# How fast does the aluminium fraction of AlGaAs drift along a flat growth channel?

**Question**

I am modelling the growth of Al$_x$Ga$_{1-x}$As in a flat channel and want to know how the composition changes downstream. Aluminium arrives as the trimethylaluminium dimer, Al$_2$(CH$_3$)$_6$, and gallium as the monomer Ga(CH$_3$)$_3$.

My premises are these:

- The gas moves in plug flow at speed $U$ = 40 cm/s through a channel of height $H$ = 1.5 cm. Side walls are left out.
- The floor absorbs every metal-bearing molecule that reaches it, and each metal atom stays in the film. The roof is inert.
- Both precursors are dilute and enter uniformly mixed. They do not react in the gas, so the dimer stays intact until it reaches the floor.
- Temperature, pressure and diffusion coefficients are uniform. Diffusion along the flow and thermal diffusion are left out.
- The diffusion coefficients are assumed: $D_A$ = 2.0 cm²/s for the aluminium dimer and $D_B$ = 2.6 cm²/s for the gallium monomer.

At $z_1$ = 15 cm from the start of the absorbing floor, the film has $x$ = 0.30. What is $x$ at $z_2$ = 25 cm, and what law governs the drift?

---

**Answer**

Beyond the entrance, the logarithm of the Al/Ga atomic ratio is linear in distance:

$$\frac{d}{dz}\ln\frac{x}{1-x}=-\frac{\pi^2(D_A-D_B)}{4UH^2}.$$

For your model this gives $x$ = 0.336 at $z_2$. The factor 4 comes from the inert roof, and it is easily lost. I first show a calculation that loses it, then repair it.

## A wrong attempt

**The following calculation is wrong. It uses a false transverse wavenumber, and its decay rate, slope and final composition are wrong as a result.** Tildes mark the wrong quantities.

> Let $y$ be the height above the floor and $c$ the number density of one precursor. Flow along the channel balances diffusion across it:
>
> $$U\frac{\partial c}{\partial z}=D\frac{\partial^2c}{\partial y^2}.$$
>
> The density vanishes at the floor, so try $c=C\sin(\tilde\beta y)\,e^{-\tilde k z}$. The lowest mode fits half a wavelength into the height:
>
> $$\tilde\beta=\frac{\pi}{H},\qquad \tilde k=\frac{\tilde\beta^2D}{U}=\frac{\pi^2D}{UH^2}.$$
>
> Each floor flux decays at its own rate $\tilde k$. The logarithm of the Al/Ga ratio therefore has the slope
>
> $$\tilde s=-(\tilde k_A-\tilde k_B)=-\frac{\pi^2(D_A-D_B)}{UH^2}.$$
>
> With the numbers of the question, $\tilde s$ = 0.0658 cm⁻¹, and the composition at $z_2$ is $\tilde x$ = 0.453.

**This final composition is wrong.**

## The symptom: half of the metal is missing

Count the molecules. Integrating the transport equation over the height gives

$$-U\frac{d}{dz}\int_0^H c\,dy
= D\left.\frac{\partial c}{\partial y}\right|_{y=0}
- D\left.\frac{\partial c}{\partial y}\right|_{y=H}.$$

The left side is the loss from the stream per unit length and unit width. The first term on the right is the flux into the floor. The second, with its minus sign, is the flux into the roof. An inert roof takes nothing, so the loss from the stream must equal the flux into the floor.

Now insert the profile of the wrong attempt. Its integral over the height is $(2HC/\pi)\,e^{-\tilde kz}$, so the stream loses

$$U\tilde k\,\frac{2HC}{\pi}\,e^{-\tilde kz}=\frac{2\pi DC}{H}\,e^{-\tilde kz}.$$

The floor receives

$$D\left.\frac{\partial c}{\partial y}\right|_{y=0}=\frac{\pi DC}{H}\,e^{-\tilde kz}.$$

The stream loses twice what the floor gains. The other half goes into the roof, where the slope of the profile is $-\pi C/H$ times the same exponential. The calculation has therefore deposited metal on a surface that was declared inert.

## The faulty line

The faulty line is

$$\tilde\beta=\frac{\pi}{H}.$$

It makes the density vanish at the roof as well as at the floor, which describes two absorbing walls. An inert wall requires zero normal flux, hence zero slope:

$$\left.\frac{\partial c}{\partial y}\right|_{y=H}=0
\quad\Longrightarrow\quad \cos(\beta H)=0.$$

The smallest positive solution is $\beta=\pi/(2H)$. A quarter of a wavelength fits into the height, and the density is largest at the roof.

A reflection gives the same result. Since the slope vanishes at the roof, the profile can be continued as its mirror image above it. This produces a channel of height $2H$ with absorbing walls at $y=0$ and $y=2H$. Half a wavelength fits into that doubled height, so again $\beta=\pi/(2H)$.

## The mended derivation

**Modes.** Write a separated solution as $Y(y)e^{-kz}$. The transport equation becomes $Y''=-\lambda Y$ with $\lambda=kU/D$. Multiply by $Y$ and integrate over the height. The boundary terms vanish because $Y(0)=0$ and $Y'(H)=0$, which leaves

$$\lambda\int_0^HY^2\,dy=\int_0^H(Y')^2\,dy.$$

Hence $\lambda$ cannot be negative. It cannot be zero either, because $Y$ would then be constant and, being zero at the floor, zero everywhere. So $\lambda=\beta^2>0$, and the two wall conditions give

$$Y_n=\sin(\beta_ny),\qquad
\beta_n=\frac{(n+\tfrac12)\pi}{H},\qquad
k_n=\frac{(n+\tfrac12)^2\pi^2D}{UH^2},\qquad n=0,1,2,\dots$$

**Amplitudes.** By the Sturm–Liouville theorem these modes are orthogonal and complete. Each has $\int_0^HY_n^2\,dy=H/2$. For a uniform inlet density $c_0$, the amplitudes are

$$b_n=\frac{2}{H}\int_0^Hc_0\sin(\beta_ny)\,dy=\frac{2c_0}{\beta_nH}.$$

**Flux into the floor.** Counting flux towards the floor as positive, for $z>0$,

$$J(z)=D\left.\frac{\partial c}{\partial y}\right|_{y=0}
=\frac{2Dc_0}{H}\sum_{n=0}^{\infty}e^{-k_nz}.$$

The molecule count now closes. Integrating the flux from $z=0$ to infinity gives

$$\int_0^\infty J\,dz=2UHc_0\sum_{n=0}^{\infty}\frac{1}{(n+\frac12)^2\pi^2}=UHc_0,$$

because the last sum equals $1/2$. This is the amount fed into the channel per unit time and unit width.

**Beyond the entrance.** Since $k_n=(2n+1)^2k_0$, taking out the lowest mode leaves

$$J(z)=\frac{2Dc_0}{H}\,e^{-k_0z}\left[1+e^{-8k_0z}+e^{-24k_0z}+\cdots\right].$$

The bracket tends to 1 downstream. Each flux then decays at the rate $k_0=\pi^2D/(4UH^2)$.

**Composition.** Let $c_{A0}$ be the inlet density of dimers and $c_{B0}$ that of gallium monomers. A dimer brings two aluminium atoms, so

$$\frac{x}{1-x}=\frac{2J_A}{J_B}
\;\longrightarrow\;
\frac{2D_Ac_{A0}}{D_Bc_{B0}}
\exp\left[-\frac{\pi^2(D_A-D_B)}{4UH^2}\,z\right].$$

Taking the logarithm and differentiating gives

$$\boxed{\;s\equiv\frac{d}{dz}\ln\frac{x}{1-x}=-\frac{\pi^2(D_A-D_B)}{4UH^2}\;}$$

It is $\ln[x/(1-x)]$ that follows a straight line, not $x$ itself.

## What the dimer changes

The dimer's two aluminium atoms put a factor 2 in front of the exponential. That factor shifts the line by $\ln2$ and leaves its slope alone, so it cancels when one station is compared with another.

The slope depends on the dimer through $D_A$. In your model $D_A<D_B$, so gallium is depleted faster and $s$ is positive: the film becomes richer in aluminium downstream. The decay lengths $1/k_0$ are 18.2 cm for the dimer and 14.0 cm for the gallium monomer.

The factor 2 does matter for the feed. Extending the lowest-mode line back from $z_1$ gives the Al/Ga atomic ratio at the inlet:

$$\frac{2c_{A0}}{c_{B0}}=\frac{x_1}{1-x_1}\,\frac{D_B}{D_A}\,e^{-sz_1}.$$

This is 0.435, or an aluminium fraction of 0.303 among the metal atoms fed. The number of dimers per gallium monomer is half that ratio, 0.218.

## The size of the error in your channel

Between the two stations, the correct law gives

$$\frac{x_2}{1-x_2}=\frac{x_1}{1-x_1}\,e^{s(z_2-z_1)}.$$

The wrong attempt has the same form with $\tilde s=4s$:

| Quantity | Correct | Wrong attempt |
|---|---:|---:|
| Slope of $\ln[x/(1-x)]$, cm⁻¹ | 0.0164 | 0.0658 |
| Change of $\ln[x/(1-x)]$ from $z_1$ to $z_2$ | 0.164 | 0.658 |
| $x$ at $z_2$ | 0.336 | 0.453 |
| Rise in $x$ from $z_1$ to $z_2$ | 0.0356 | 0.153 |

The wrong attempt puts the aluminium fraction at $z_2$ too high by 0.117. It overestimates the Al/Ga ratio there by the factor $e^{3s(z_2-z_1)}$ = 1.64.

**Are the stations beyond the entrance?** At $z_1$ the second mode carries a fraction $e^{-8k_0z_1}$ of the lowest mode's flux. This is 0.0014 for the dimer and 1.9 × 10⁻⁴ for the gallium monomer. Starting from the same $x_1$ and summing the first 21 modes at both stations gives $x$ = 0.3354 at $z_2$, against 0.3356 from the straight line. The higher modes therefore do not account for the discrepancy with the wrong attempt.

The plot below shows $\ln[x/(1-x)]$ along the channel for $U$ = 40 cm/s, $H$ = 1.5 cm, $D_A$ = 2.0 cm²/s and $D_B$ = 2.6 cm²/s, with every curve made to pass through $x_1$ = 0.30 at $z_1$. The sum of modes lies above the correct straight line near the entrance and has merged with it by $z_1$. The wrong attempt is four times as steep and departs from both on either side of $z_1$.

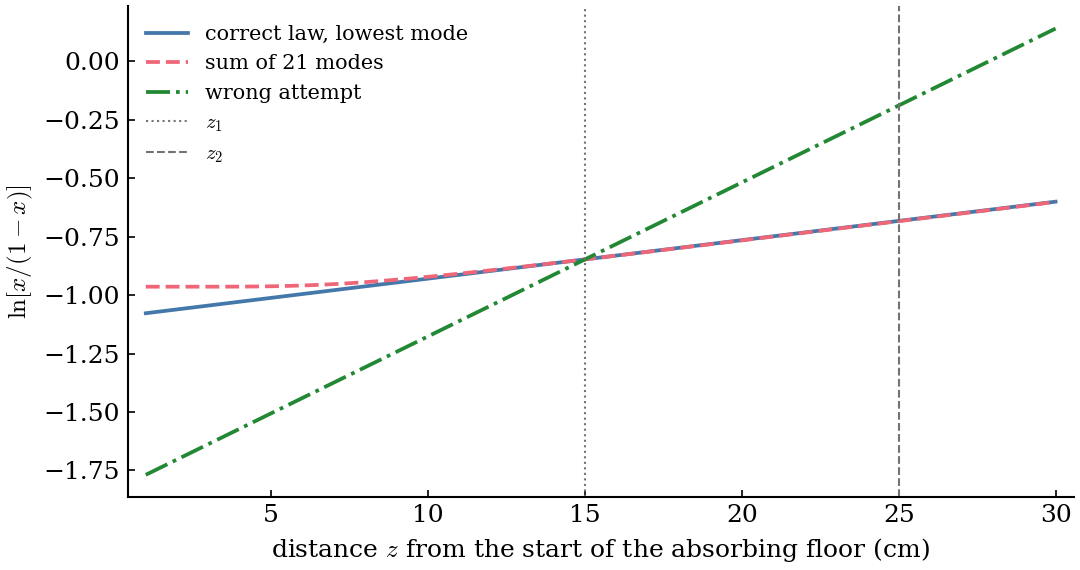

**The error also runs backwards.** Suppose you used the two correct compositions to find the difference in diffusion coefficients. The mended law returns

$$D_B-D_A=\frac{4UH^2}{\pi^2(z_2-z_1)}
\ln\frac{x_2(1-x_1)}{x_1(1-x_2)},$$

which is 0.600 cm²/s, the difference put into the model. The wrong slope lacks the factor 4 and would return 0.150 cm²/s.

These numbers belong to the model with its assumed diffusion coefficients. Under its premises, the answer to your question is $x$ = **0.336** at $z_2$.